Fradkin tensor and the SU(3) Casimir relation in a six-state shell

1. Conventions

One spinless, nonrelativistic particle of mass m moves in a spherical harmonic potential:

  H = p²/2m + mω²r²/2,   [x_i, p_j] = iħδ_ij.

The subscripts i, j, k, u, v run over x, y, z, and sums are written out. Angular momentum is measured in units of ħ: L = r × p/ħ. The eigenvalues of L² are l(l + 1), those of L_z are M.

With the oscillator length b = √(ħ/mω), define

  a_i = (x_i/b + i b p_i/ħ)/√2,   [a_i, a_j†] = δ_ij,
  G_ij = a_i†a_j,   n_i = G_ii,   N = n_x + n_y + n_z.

Then H = ħω(N + 3/2). The letters n_i and N stand for the operators and for their eigenvalues. Shell N is the span of the normalised states |n_x n_y n_z⟩ with N quanta in all. Its dimension is (N + 1)(N + 2)/2.

For i ≠ j, G_ij moves one quantum from axis j to axis i, for example

  G_xy |n_x, n_y, n_z⟩ = √((n_x + 1)n_y) |n_x + 1, n_y − 1, n_z⟩.   (1)

Each G_ij conserves N and hence commutes with H. The commutator of the a's gives

  [G_ij, G_uv] = δ_ju G_iv − δ_iv G_uj.   (2)

2. The Fradkin tensor

Definition:

  A_ij = p_i p_j/2m + mω² x_i x_j/2.

It is symmetric, its components are Hermitian, and its trace is H. In ladder operators its two terms are

  mω² x_i x_j/2 = (ħω/4)(a_i + a_i†)(a_j + a_j†),
  p_i p_j/2m = −(ħω/4)(a_i − a_i†)(a_j − a_j†).

The products a_i a_j and a_i†a_j†, which change N by 2, cancel in the sum. What remains is

  A_ij = (ħω/2)(G_ij + G_ji + δ_ij).   (3)

Hence [A_ij, H] = 0. The same substitution in r × p gives

  L_z = −i(G_xy − G_yx), and cyclically in x, y, z.   (4)

The dimensionless traceless part of A is

  T_ij = (A_ij − δ_ij H/3)/ħω = (G_ij + G_ji)/2 − δ_ij N/3.

Its five independent components are taken in real form and normalised as follows:

  Q0 = 3T_zz = 2n_z − n_x − n_y,
  Q1 = √3 (T_xx − T_yy) = √3 (n_x − n_y),
  Q2 = 2√3 T_xy = √3 (G_xy + G_yx),
  Q3 = 2√3 T_yz = √3 (G_yz + G_zy),
  Q4 = 2√3 T_zx = √3 (G_zx + G_xz).

Since T is traceless, T_xx = −Q0/6 + Q1/(2√3) and T_yy = −Q0/6 − Q1/(2√3). The squares of the three diagonal components therefore add to (Q0² + Q1²)/6. Each off-diagonal component occurs twice in the full contraction, so

  Q·Q ≡ Q0² + Q1² + Q2² + Q3² + Q4² = 6 Σ_ij T_ij T_ij.   (5)

Thus Q·Q is a rotational scalar. The operator to be evaluated is

  C = Q·Q + 3L².

3. The algebra su(3)

To a 3 × 3 matrix X assign the operator G(X) = Σ_ij X_ij G_ij. By (2),

  [G(X), G(Y)] = G([X, Y]).

On shell 1, with basis |100⟩, |010⟩, |001⟩, the operator G(X) acts as the matrix X itself. The assignment is therefore one-to-one.

The eight operators Q0, …, Q4, √3 L_x, √3 L_y, √3 L_z are of the form G(X_α), α = 1, …, 8. Their matrices are traceless and Hermitian, and

  tr(X_α X_β) = 6δ_αβ.   (6)

Eight such matrices are a basis of the traceless Hermitian 3 × 3 matrices. So Q and L close under commutation, and the algebra is su(3).

The matrices of the Q's are real and symmetric, those of the L's imaginary and antisymmetric. It follows that two L's commute into an L, an L and a Q into Q's, and two Q's into L's. Examples:

  [L_x, L_y] = iL_z,
  [L_z, Q1] = 2iQ2,
  [L_x, Q0] = −i√3 Q3,
  [Q1, Q2] = 6iL_z.

4. Choice of the model

Every G_ij maps a shell into itself. Restricting Q and L to one shell therefore drops no term from any of their products.

Shell 0 has one state. All G_ij vanish on it, and C = 0.

Shell 1 has three states. Here Q0² = diag(1, 1, 4) and Q1² = diag(3, 3, 0), while Q2² + Q3² + Q4² = 6 and L² = 2. Hence l = 1, Q·Q = 10 and C = 16.

In these two shells Q·Q and L² are separately constant, so any combination of them is constant too. Shell 2 is the first that can single out the weight 3 in C. It is the model.

5. The six-state model, N = 2

The basis is ordered as in the first column below. The other columns follow from the definitions of Q0 and Q1 and from (1).

  state    Q0    Q1/√3    G_xy gives    G_yx gives
  |200⟩    −2      2      0             √2|110⟩
  |020⟩    −2     −2      √2|110⟩       0
  |002⟩     4      0      0             0
  |110⟩    −2      0      √2|200⟩       √2|020⟩
  |011⟩     1     −1      |101⟩         0
  |101⟩     1      1      0             |011⟩

Apply L_z = −i(G_xy − G_yx) twice, and likewise Q2 = √3 (G_xy + G_yx):

  state    L_z² gives          Q2² gives
  |200⟩    2|200⟩ − 2|020⟩     6|200⟩ + 6|020⟩
  |020⟩    2|020⟩ − 2|200⟩     6|200⟩ + 6|020⟩
  |002⟩    0                   0
  |110⟩    4|110⟩              12|110⟩
  |011⟩    |011⟩               3|011⟩
  |101⟩    |101⟩               3|101⟩

The cyclic change x → y → z → x turns this table into those of L_x² and Q3², and then of L_y² and Q4². The first table gives Q0² + Q1² = diag(16, 16, 16, 4, 4, 4). Adding up:

  L² =
  [  4  −2  −2   0   0   0 ]
  [ −2   4  −2   0   0   0 ]
  [ −2  −2   4   0   0   0 ]
  [  0   0   0   6   0   0 ]
  [  0   0   0   0   6   0 ]
  [  0   0   0   0   0   6 ]

  Q·Q =
  [ 28   6   6   0   0   0 ]
  [  6  28   6   0   0   0 ]
  [  6   6  28   0   0   0 ]
  [  0   0   0  22   0   0 ]
  [  0   0   0   0  22   0 ]
  [  0   0   0   0   0  22 ]

For a weight w, the upper block of Q·Q + wL² has the off-diagonal entries 6 − 2w. They vanish if and only if w = 3. The diagonal entries are then 28 + 12 and 22 + 18, which are equal:

  Q·Q + 3L² = 40 on all six states.   (7)

Eigenvectors. Let U be the 3 × 3 matrix with every entry 1. The upper blocks are 6 − 2U for L² and 22 + 6U for Q·Q. U has the eigenvalue 3 on (1, 1, 1) and the eigenvalue 0 on the plane orthogonal to it. A common orthonormal eigenbasis is therefore

  |s⟩ = (|200⟩ + |020⟩ + |002⟩)/√3,
  |d0⟩ = (2|002⟩ − |200⟩ − |020⟩)/√6,
  |d1⟩ = (|200⟩ − |020⟩)/√2,
  |d2⟩ = |110⟩,   |d3⟩ = |011⟩,   |d4⟩ = |101⟩.

The state |s⟩ has l = 0 and Q·Q = 40. The five d states have l = 2 and Q·Q = 22.

Action of Q on |s⟩. The first table and its cyclic images give

  Q_a|s⟩ = 2√2 |d_a⟩,   a = 0, …, 4.   (8)

Each Q_a commutes with H and takes the l = 0 state to an l = 2 state. The conservation of the Fradkin tensor thus forces the two values of l to have one energy. The five squared norms in (8) are 8 each and add to 40, the value of Q·Q on |s⟩.

6. The general shell

Casimir relation. Equations (3) and (4) split G into a trace, a traceless symmetric part and an antisymmetric part:

  G_ij = δ_ij N/3 + T_ij + (i/2) Σ_k e_ijk L_k,

where e_ijk is the Levi-Civita symbol. Contract G_ij with G_ji. The mixed terms vanish by the symmetry and tracelessness in i, j, whatever the order of the operators. With Σ_ij e_ijk e_jiu = −2δ_ku and (5),

  Σ_ij G_ij G_ji = N²/3 + Q·Q/6 + L²/2.

The same sum can be taken directly. Use Σ_j a_j a_j† = N + 3 and a_i†N = (N − 1)a_i†:

  Σ_ij G_ij G_ji = Σ_i a_i†(N + 3)a_i = N(N + 2).

Equate the two forms and multiply by 6:

  Q·Q + 3L² = 4N(N + 3).   (9)

The right side depends on N alone, so C commutes with all eight generators: it is the quadratic Casimir operator. On a state of shell N with angular momentum l,

  Q·Q = 4N(N + 3) − 3l(l + 1).   (10)

To return to A, insert A_ij = ħωT_ij + δ_ij H/3 and N(N + 3) = (H/ħω)² − 9/4. Then (9) reads

  Σ_ij A_ij A_ij = H² − (ħω)²(L² + 3)/2.

Irreducibility. Within a shell the eigenvalues of Q0 and Q1 determine n_x, n_y and n_z. A nonzero subspace invariant under the algebra is invariant under these two commuting operators, so it contains a basis state. By (1), repeated transfers of quanta lead from that state to every other basis state with nonzero amplitude. The subspace is therefore the whole shell.

Labels. Take G_xy, G_yz and G_xz as raising operators. An irreducible representation (λ, μ) is labelled by the values of λ = n_x − n_y and μ = n_y − n_z on the state that all three annihilate. In shell N this state is |N, 0, 0⟩. Shell N is thus the representation (N, 0).

For generators F_α with tr(F_α F_β) = δ_αβ/2 in the three-dimensional representation, the Casimir theorem of su(3) gives

  Σ_α F_α² = (λ² + μ² + λμ + 3λ + 3μ)/3.

By (6) the eight operators of section 3 are √12 F_α. Hence C = 4(λ² + μ² + λμ + 3λ + 3μ), which at (λ, μ) = (N, 0) is (9) again.

Values of l. Introduce circular quanta by a_±† = (a_x† ± i a_y†)/√2, with numbers n₊ and n₋. Then M = n₊ − n₋ and N = n₊ + n₋ + n_z. For 0 ≤ M ≤ N the shell has ⌊(N − M)/2⌋ + 1 states of given M, where ⌊ ⌋ is the integer part. The number of multiplets of angular momentum l is the count at M = l minus the count at M = l + 1. This is 1 for even N − l and 0 for odd N − l. So l = N, N − 2, …, down to 1 or 0, each once.

Equations (9) and (10) then give:

  N    l    states    Q·Q    C
  1    1    3    10    16
  2    0    1    40    40
  2    2    5    22    40
  3    1    3    66    72
  3    3    7    36    72
  4    0    1    112    112
  4    2    5    94    112
  4    4    9    52    112

The rows with N = 2 reproduce the eigenvalues and multiplicities of the 6 × 6 matrices. The model is the representation (2, 0).

The l = 0 state of an even shell. Rotations mix the five Q_a by an irreducible set of orthogonal matrices. In a rotationally invariant state, Schur's lemma then makes ⟨Q_a Q_b⟩ proportional to δ_ab. With (10),

  ⟨Q0²⟩ = C/5 = 4N(N + 3)/5   for l = 0.   (11)

At N = 2 this is 8, the squared amplitude in (8).

Average over a shell. Write Q0 = 3n_z − N. The value n_z occurs in N − n_z + 1 states. Summing over n_z from 0 to N,

  Σ (N − n_z + 1)(3n_z − N) = 0,
  Σ (N − n_z + 1)(3n_z − N)² = N(N + 1)(N + 2)(N + 3)/4.

Divide by the dimension of the shell. Q0 has mean zero, and

  shell mean of Q0² = N(N + 3)/2 = C/8.   (12)

In the model the six values of Q0² add to 30. Their mean is 5 = 40/8.

7. A deformed trap

Give the trap the axial frequency ω_z = ω√(1 + 2ε) and the transverse frequency ω_⊥ = ω√(1 − ε). It confines for −1/2 < ε < 1. The Hamiltonian is H + V, with

  V = (εmω²/2)(2z² − x² − y²).

The operators a_i, Q and L remain those of the spherical trap. Now

  x_i² = b²(n_i + 1/2) + (b²/2)(a_i² + a_i†²),

and the last term changes N by 2. The part of 2z² − x² − y² that acts within a shell is therefore b²Q0.

Define the one-shell model by keeping this part of V and dropping the part that changes N:

  H_N = ħω(N + 3/2) + (εħω/2) Q0.   (13)

It is diagonal in the Cartesian basis. Its levels are shifted from ħω(N + 3/2) by

  ΔE = (εħω/2)(3n_z − N),   n_z = 0, …, N.   (14)

For ε ≠ 0 the six-state shell splits into three equally spaced levels, with Q0 = −2, 1, 4 and multiplicities 3, 2, 1.

Remaining symmetry. The operators Q2/(2√3), L_z/2 and Q1/(2√3) are G(X) with X equal to half a Pauli matrix in the xy block. They form an su(2) and commute with Q0. The level with n_⊥ = n_x + n_y transverse quanta carries its spin n_⊥/2, which accounts for the multiplicity n_⊥ + 1.

Width of the pattern. Let σ be the root-mean-square deviation of the energies of a shell from their mean, each state counted once. By (12) and (14),

  σ² = (εħω/2)² C/8,   or   C = 32σ²/(εħω)².   (15)

In the one-shell model the splitting thus measures the Casimir eigenvalue.

Comparison with the full trap. H + V separates into three one-dimensional oscillators. With n_⊥ and n_z now counting their quanta, its levels are

  E = ħω[(n_⊥ + 1)√(1 − ε) + (n_z + 1/2)√(1 + 2ε)].   (16)

Expansion in ε gives

  E/ħω = N + 3/2 + (ε/2)(2n_z − n_⊥) − (ε²/8)(n_⊥ + 4n_z + 3) + O(ε³).   (17)

The linear term is (14), so the one-shell model gives the levels to first order in ε. Since √(1 + η) < 1 + η/2 for η ≠ 0, each level (16) lies below its model value when ε ≠ 0.

The plot below shows the three levels of shell N = 2 against ε, as shifts from 7ħω/2 in units of ħω, for the one-shell model (14) and for the full trap (16). The model levels with n_z = 0, 1, 2 are straight lines of slope −1, 1/2 and 2, which meet in the sixfold degenerate level at ε = 0. The levels of the full trap are tangent to these lines there and bend below them for either sign of ε.

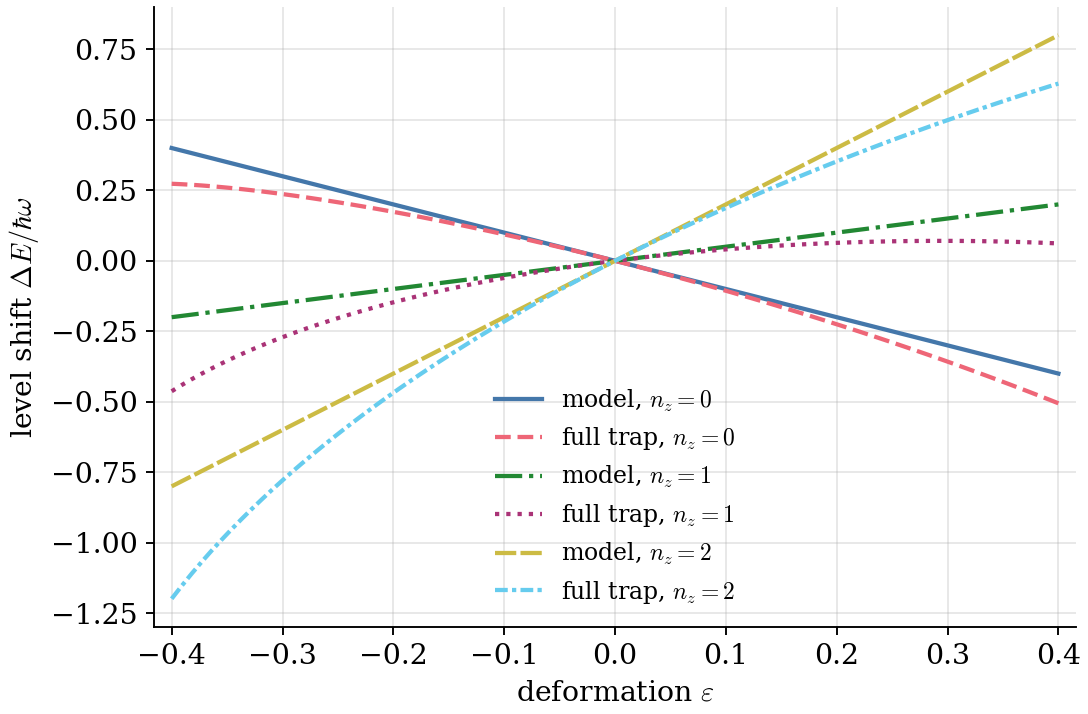

At fixed N the levels (16) are equally spaced too, by ħ(ω_z − ω_⊥) in place of 3εħω/2. Inserting their σ in (15) therefore gives the apparent value

  C_app = 4N(N + 3) [2(√(1 + 2ε) − √(1 − ε))/(3ε)]²,   (18)

which tends to C as ε → 0.

8. Motion in the six-state model

By (8), Q0 takes |s⟩ to |d0⟩. The first table gives Q0|d0⟩ = 2√2 |s⟩ + 2|d0⟩. These two states span an invariant plane, on which

  Q0 =
  [  0    2√2 ]
  [ 2√2    2  ]

The eigenvalues are 4 and −2. By (11) the off-diagonal element is √(C/5), so the deformation couples s to d with the matrix element

  g = (εħω/2)√(C/5) = √2 εħω.

Take ε > 0, start in |s⟩ at t = 0 and evolve with (13). Put φ = εωt/2 and drop the common phase. The state |s⟩ has weight 2/3 at Q0 = −2 and weight 1/3 at Q0 = 4, so its survival amplitude is

  ⟨s|exp(−iφQ0)|s⟩ = (2e^(2iφ) + e^(−4iφ))/3.

The probability of finding l = 2 is one minus its squared modulus:

  P_d(t) = (8/9) sin²(3εωt/2).   (19)

The eigenvalues found in section 5 then give

  ⟨L²⟩ = 6P_d,   ⟨Q·Q⟩ = 40 − 18P_d.

Both oscillate, and ⟨Q·Q⟩ + 3⟨L²⟩ stays at 40. This follows also from (13): H_N is a constant plus a generator, so it commutes with C.

The first maximum of P_d is at t₁ = π/(3εω). There P_d = 8/9, ⟨L²⟩ = 16/3 and ⟨Q·Q⟩ = 24.

9. Numbers for one Rb-87 atom

Treat the atom as a point particle of mass 86.909 amu. The model trap has an assumed frequency ω/2π = 200 Hz and an assumed deformation ε = 0.02. All values below belong to this model trap. Energies are divided by h = 2πħ.

The oscillator length is b = 763 nm. In the state |002⟩ of the spherical trap, the mean of 2z² − x² − y² is 4b² = 2.33 × 10⁶ nm². At given ω and ε the mass does not enter the energies.

Shell 2 of the spherical trap lies at 700 Hz. One unit of Q0 shifts a level by εħω/2h = 2 Hz. The shifts of the three levels, in Hz, are:

  n_z    states    Q0    model (14)    full trap (16)    difference    ε² term of (17)
  0    3    −2    -4.000    -4.050    -0.0499    -0.0500
  1    2     1    2.000    1.921    -0.0790    -0.0800
  2    1     4    8.000    7.892    -0.1081    -0.1100

The ε² term matches each difference to within 2 percent.

The model levels have σ/h = 4.472 Hz, and (15) returns C = 40.0, the value 4N(N + 3) at N = 2. The levels of the full trap have σ/h = 4.450 Hz and return C_app = 39.6, in agreement with (18).

The s–d coupling is g/h = 5.66 Hz. The probability (19) oscillates at the frequency 3εω/2π = 12.00 Hz, which is the distance between the outer model levels. In the full trap that distance is 11.94 Hz.

In the six-state model, an atom that starts in |s⟩ reaches P_d = 8/9 after t₁ = 41.7 ms. Over this time ⟨Q·Q⟩ falls from 40 to 24 and 3⟨L²⟩ rises from 0 to 16. The atom is back in |s⟩ after 83.3 ms.